**Limits and scaling of the Heitler–London exchange in a quartic double dot**

I take two electrons in one valley and one plane, with isotropic mass m, field B normal to the plane, and

V = (mω₀²/2)[(x²−a²)²/(4a²) + y²].

J = E_triplet − E_singlet is orbital, without Zeeman energy. Units are SI, e > 0, and Iₙ are modified Bessel functions.

**Groups**

ħ, m, ω₀, a, eB and e²/ε contain three independent dimensions, so J/ħω₀ depends on three ratios. With ℓ = √(ħ/(mω₀)) and ω_L = eB/(2m), I choose

q = d² = a²/ℓ², b = √(1+ω_L²/ω₀²), c = √(π/2) e²/(4πε₀ε_r ℓ ħω₀).

At fixed m and ε_r, q ∝ ω₀a² and c ∝ ω₀^(−1/2).

**Formula**

One Fock–Darwin ground orbital per well gives the overlap S = exp[−q(2b−1/b)]. With direct and exchange elements D and X of the Hamiltonian,

J = [2S²/(1−S⁴)](D − X/S²) = ħω₀K/sinh[2q(2b−1/b)],

K = c√b[e^(−bq)I₀(bq) − e^(z)I₀(z)] + (3/(4b))(1+bq), z = q(b−1/b).

In units of ħω₀, the c terms are the direct Coulomb element minus the exchange Coulomb element divided by S². The last term is the same combination of elements for the difference between V and the single-well parabolas.

**Separation, B = 0**

Let g(q) = e^(−q)I₀(q), so K = (3/4)(1+q) − c(1−g).

- Small q: g = 1−q+… and sinh 2q = 2q+…, so J/ħω₀ = 3/(8q) + 3/8 − c/2 + O(q). The pole comes from the quartic term mω₀²x⁴/(8a²).
- Large q: g → 1/√(2πq), so J/ħω₀ ≈ 2e^(−2q)[3q/4 + 3/4 − c + c/√(2πq)].

I place the crossover at 2q = 1, or a = ℓ/√2.

**Coulomb strength, B = 0**

K is linear in c: small c leaves J > 0, large c makes J < 0. The sign changes at

c*(q) = (3/4)(1+q)/(1−g).

Since g is an average of e^(−q(1−cos θ)) over θ, K is convex in q. Above the minimum c* = 2.81, J is therefore negative between two separations; below it, J > 0 at every separation.

**Field**

- Weak: b−1 ≈ ω_L²/(2ω₀²), hence
 J(B) ≈ J(0) + (ħω₀/2)(ω_L/ω₀)²[K₁ − 6q coth(2q)K(0)]/sinh 2q,
 K₁ = c[(g−1)/2 + qg′ − 2q] − 3/4, g′ = e^(−q)(I₁(q)−I₀(q)).
- Strong, fixed q: Coulomb exchange dominates, and
 J ≈ −ħω₀c√(2/π) e^(−2bq)/d · [1 + 1/(8bq)].

The two terms of b² are equal at ω_L = ω₀, or B = 2mω₀/e, which I take as the reference field.

**Numbers**

I use ħω₀ = 2 meV, a = 25 nm, an assumed mass 0.19 mₑ, and a uniform medium with the bulk-Si value ε_r = 11.7 (300 K, Ioffe Institute).

| Quantity | Model value |
|---|---|
| ℓ | 14.2 nm |
| d | 1.77 |
| c | 5.45 |
| a at 2q = 1 | 10.0 nm |
| 2mω₀/e | 6.56 T |
| Formula's J(0) | −0.00835 meV |

This J(0) is negative, and I reject it. At B = 0 the two-electron ground state has a positive spatial function (Perron–Frobenius), so it is symmetric and a singlet: the true J of this Hamiltonian is positive. The formula fails this test for a between 6.13 and 31.4 nm, which includes my dot. At the same m and ε_r, ħω₀ > 7.53 meV removes the window. Passing is necessary for a valid J, not sufficient.

At which separations and Coulomb strengths does the formula fail this sign test? The curve is c*(q) at B = 0, with J < 0 above it and J > 0 below, and the straight lines mark my dot's c = 5.45 and q = 3.12. They cross above the curve, inside the window of failure, which ends on each side where the horizontal line meets c*(q).

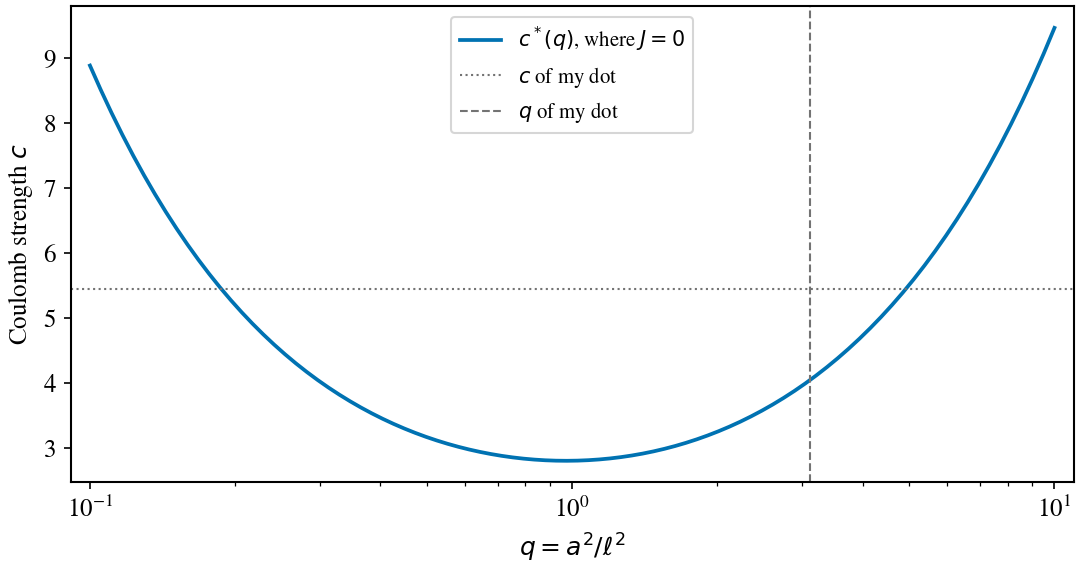

For an assumed comparison spacing a = 40 nm, J(0) > 0 and the formula's J vanishes at B = 1.26 T.